# Self-interstitial back-pressure on palladium silicide growth

A palladium silicide precipitate that needs more room than the silicon it consumes pushes silicon atoms out of the lattice. These atoms become self-interstitials, and their accumulation can stop the growth. This page derives the stopping condition and uses it to predict how growth responds to five changes.

## Model and conventions

The metal is dissolved on interstitial sites of silicon. The precipitate has the composition Pd$_2$Si, so each metal atom binds $y=1/2$ silicon atom. Let $v_p$ be the precipitate volume per metal atom and $v_{Si}$ the volume per atom of the silicon lattice. The volume misfit is

$$\delta=\frac{v_p-y\,v_{Si}}{y\,v_{Si}} .$$

Strain and interface curvature are neglected, so the whole misfit is relieved by ejecting silicon. To make the space $v_p$, the lattice gives up $v_p/v_{Si}$ atoms. Of these, $y$ enter the silicide, and the remainder is ejected:

$$m=\frac{v_p}{v_{Si}}-y=y\,\delta .$$

The base case has an assumed misfit $\delta=$ 1.0, hence $m=$ 0.500.

Supersaturations are concentration ratios, with the value 1 at saturation:

$$S_M=\frac{C_M}{C_M^{eq}},\qquad S_I=\frac{C_I}{C_I^{eq}} .$$

Here $C_I^{eq}$ is the self-interstitial concentration in equilibrium with the silicon lattice. $C_M^{eq}$ is the metal solubility in equilibrium with the silicide when $S_I=1$. Both solutes are treated as ideal and dilute.

## Where growth stops

Precipitating one metal atom is the reaction

$$M_i+(y+m)\,Si_{lattice}\;\rightarrow\; MSi_y+m\,I .$$

The definitions of the two saturated states fix the chemical potentials:

$$\mu_I=\mu_{Si}+kT\ln S_I,\qquad \mu_M=\mu_p-y\,\mu_{Si}+kT\ln S_M ,$$

where $\mu_p$ belongs to one unit $MSi_y$. In the Gibbs energy of the reaction, $\mu_p$ and $\mu_{Si}$ cancel:

$$\Delta g=\mu_p+m\mu_I-\mu_M-(y+m)\mu_{Si}=kT\,(m\ln S_I-\ln S_M).$$

Growth proceeds while $\Delta g<0$. It stops at $S_M=S_I^{\,m}$, that is, when the self-interstitials at the interface reach the ceiling

$$S_I^{*}=S_M^{1/m}.$$

The $S_M$ in this formula is the current value at the interface. If precipitation depletes the metal, the ceiling comes down.

## Closed cell

To find how much metal precipitates, take a region around a precipitate that exchanges no atoms with its surroundings and contains no sinks for self-interstitials. Concentrations in it are uniform. The metal content of the initial seed is not counted.

Let $p$ be the precipitated metal per volume, in units of $C_M^{eq}$. With starting values $S_0$ and $s_0$ and the ratio $r=C_M^{eq}/C_I^{eq}$, conservation of atoms gives

$$S_M=S_0-p,\qquad S_I=s_0+m\,r\,p .$$

Apart from a constant, the Gibbs energy per volume in units of $C_M^{eq}kT$ is

$$G(p)=S_M(\ln S_M-1)+\frac{S_I}{r}(\ln S_I-1).$$

Its negative slope is the driving force in units of $kT$:

$$\Phi(p)=-\frac{dG}{dp}=\ln(S_0-p)-m\ln(s_0+m\,r\,p).$$

The second derivative of $G$ is $1/S_M+m^2r/S_I>0$, so $\Phi$ falls steadily with $p$. If $S_0>s_0^{\,m}$, growth begins and ends at the single zero of $\Phi$. This yields a working rule: **at fixed $C_M^{eq}$, a change that raises $\Phi$ at fixed $p$ increases the precipitated amount; a change that lowers it decreases that amount.**

For $m=1/2$, squaring the condition $\Phi=0$ gives a quadratic equation. The root with $p<S_0$ is

$$p=S_0+\frac r4-\sqrt{\frac{rS_0}{2}+\frac{r^2}{16}+s_0}\, .$$

## Question

The base case is a closed cell at 1100 K with $S_0=$ 10, $s_0=$ 1 and an assumed ratio $r=$ 100. What happens to the ceiling and to the precipitated fraction $f=p/S_0$ under each of these changes, made one at a time?

1. The initial metal supersaturation is raised to 20.
2. The misfit is raised to an assumed value of 1.2.
3. Self-interstitials are injected before growth, so that $s_0=$ 25.
4. A sink holds $S_I$ at 1 throughout growth.
5. The cell is cooled to 1000 K with the same total metal content. All metal is still dissolved, and the self-interstitials have re-equilibrated to $s_0=1$ before growth.

For change 5, both equilibrium concentrations follow $C^{eq}\propto e^{-H/kT}$ with constant prefactors. The assumed enthalpies are $H_M=$ 1.5 eV for the metal and $H_I=$ 3.5 eV for the self-interstitial. The misfit is held fixed.

## Prediction by reasoning

**1. More metal: ceiling up, fraction up.** The ceiling grows as the power $1/m$ of $S_M$. Since $m<1$, it rises by a larger factor than the metal supersaturation. For the fraction, write $p=fS_0$ and hold $f$ fixed:

$$\frac{\partial\Phi}{\partial\ln S_0}=1-m\,\frac{m\,r\,p}{s_0+m\,r\,p}>0\quad\text{for } m\le 1 .$$

The driving force at given $f$ increases, so the cell precipitates a larger share of a larger supply.

**2. Larger misfit: ceiling down, fraction down.** Each metal atom now ejects more silicon and also pays the self-interstitial potential more times. The two effects appear as two negative terms:

$$\frac{\partial\Phi}{\partial m}=-\ln S_I-\frac{m\,r\,p}{S_I}<0\quad\text{for } S_I>1 .$$

**3. Injected self-interstitials: initial ceiling unchanged, fraction down.** The ceiling at the start depends on $S_0$ and $m$, neither of which has changed. But part of the distance to it is used up before growth begins. Less metal precipitates, so $S_M$ at the stop is higher. By $S_I=S_M^{1/m}$, the final $S_I$ is higher too: the cell ends with more self-interstitials and less silicide.

**4. A sink: initial ceiling unchanged, fraction up.** With $S_I=1$, the back-pressure term vanishes and $\Phi=\ln(S_0-p)$. Growth continues to $S_M=1$, so $f=1-1/S_0$, whatever the misfit.

**5. Cooling: two ceilings, two signs.** Cooling lowers the solubility, so $S_0$ and the ceiling $S_I^*$ rise. The ceiling as a concentration also contains $C_I^{eq}$, which falls. At fixed $C_M$,

$$C_I^{*}=C_I^{eq}\left(\frac{C_M}{C_M^{eq}}\right)^{1/m},\qquad \frac{\partial\ln C_I^{*}}{\partial(1/kT)}=\frac{H_M}{m}-H_I .$$

With the assumed enthalpies and $m=$ 0.500, this slope is −0.500 eV. It is negative, so the permitted concentration of self-interstitials falls on cooling. That points to a smaller precipitated fraction. The initial self-interstitial content falls as well, which acts the other way, so the sign for the fraction is left to the calculation.

## Prediction by calculation

The zero of $\Phi$ gives the closed-cell results. For change 4, $S_I$ is fixed at 1 instead. The second column is the ceiling at the start of growth, $S_0^{1/m}$.

| Case | Initial ceiling $S_I^*$ | $S_I$ at stop | $S_M$ at stop | Fraction $f$ (%) |
|---|---|---|---|---|
| Base | 100 | 73.2 | 8.56 | 14.4 |
| 1. More metal | 400 | 235 | 15.3 | 23.4 |
| 2. Larger misfit | 46.4 | 41.3 | 9.33 | 6.72 |
| 3. Injection | 100 | 79.4 | 8.91 | 10.9 |
| 4. Sink | 100 | 1 | 1 | 90 |
| 5. Cooling | 2370 | 1930 | 44.0 | 9.63 |

**Change 1.** The initial ceiling rises by a factor of 4. The final $S_I$ rises by a smaller factor, 3.21, because a larger fraction of the metal has been removed by the time growth stops.

**Change 2.** The exponent $m$ becomes 0.600. The new initial ceiling lies below the $S_I$ at which the base case stopped. The precipitated fraction changes by a factor of 0.465.

**Change 3.** The initial driving force per metal atom, $kT(\ln S_0-m\ln s_0)$, drops from 218 meV to 65.7 meV. With this injection, growth can start if $S_0$ exceeds $s_0^{\,m}=$ 5. The final $S_I$ is higher than in the base case and the fraction is lower, as reasoned.

**Change 4.** The sink multiplies the precipitated amount by 6.23. Since $f=1-1/S_0$ contains no $m$, the metal left in solution is set by solubility alone.

Without a sink, the driving force $\Phi$ drops most steeply at the start of growth and crosses zero where growth stops; with the sink, it stays positive over the whole range shown. The curves give $\Phi$ against the precipitated fraction $f$ for the base case ($S_0=$ 10, $\delta=$ 1.0, $s_0=$ 1) and for changes 1 to 4, each made alone, with $r=$ 100 held fixed.

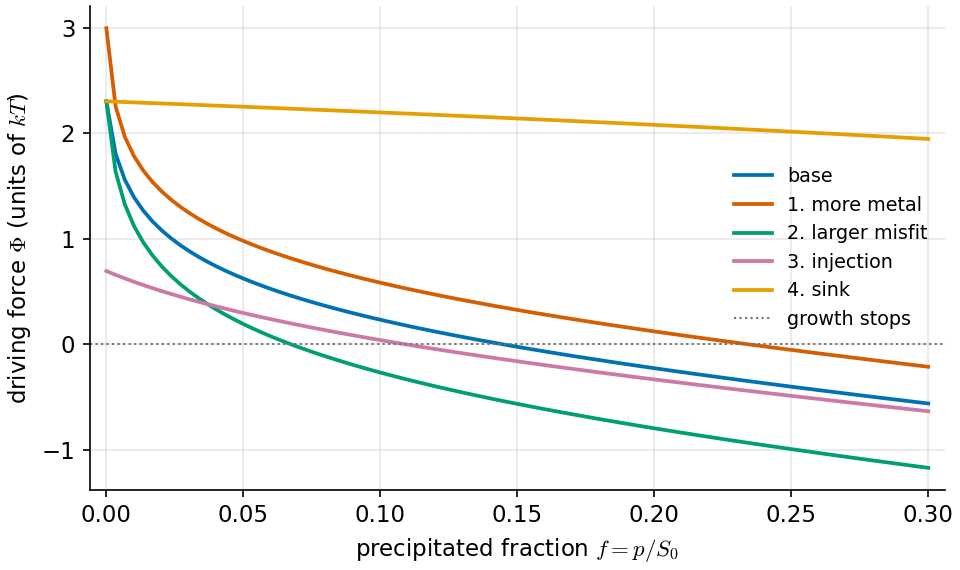

**Change 5.** Cooling multiplies the initial metal supersaturation by 4.87 and the ceiling $S_I^*$ by 23.7. The equilibrium concentration $C_I^{eq}$ is multiplied by 0.0249, so the ceiling as a concentration changes by a factor of 0.590. The calculation settles the open sign: the precipitated fraction falls from 14.4 % to 9.63 %, although the metal supersaturation has risen.

## What decides the sign on cooling

The slope of $\ln C_I^*$ changes sign at $m=H_M/H_I$. With $m=y\delta$ and $y=1/2$, this corresponds to the misfit

$$\delta_c=\frac{2H_M}{H_I}= 0.857$$

for the assumed enthalpies. Below $\delta_c$, cooling at fixed dissolved metal raises the permitted self-interstitial concentration. Above it, cooling lowers that concentration, and both misfits used here lie on this side.

The numbers on this page belong to the model with its assumed misfits, enthalpies and concentration ratio. The relation $S_I^*=S_M^{1/m}$ rests on ideal dilute solutes, a stress-free precipitate with a flat interface, and the ejection of $m$ self-interstitials per metal atom.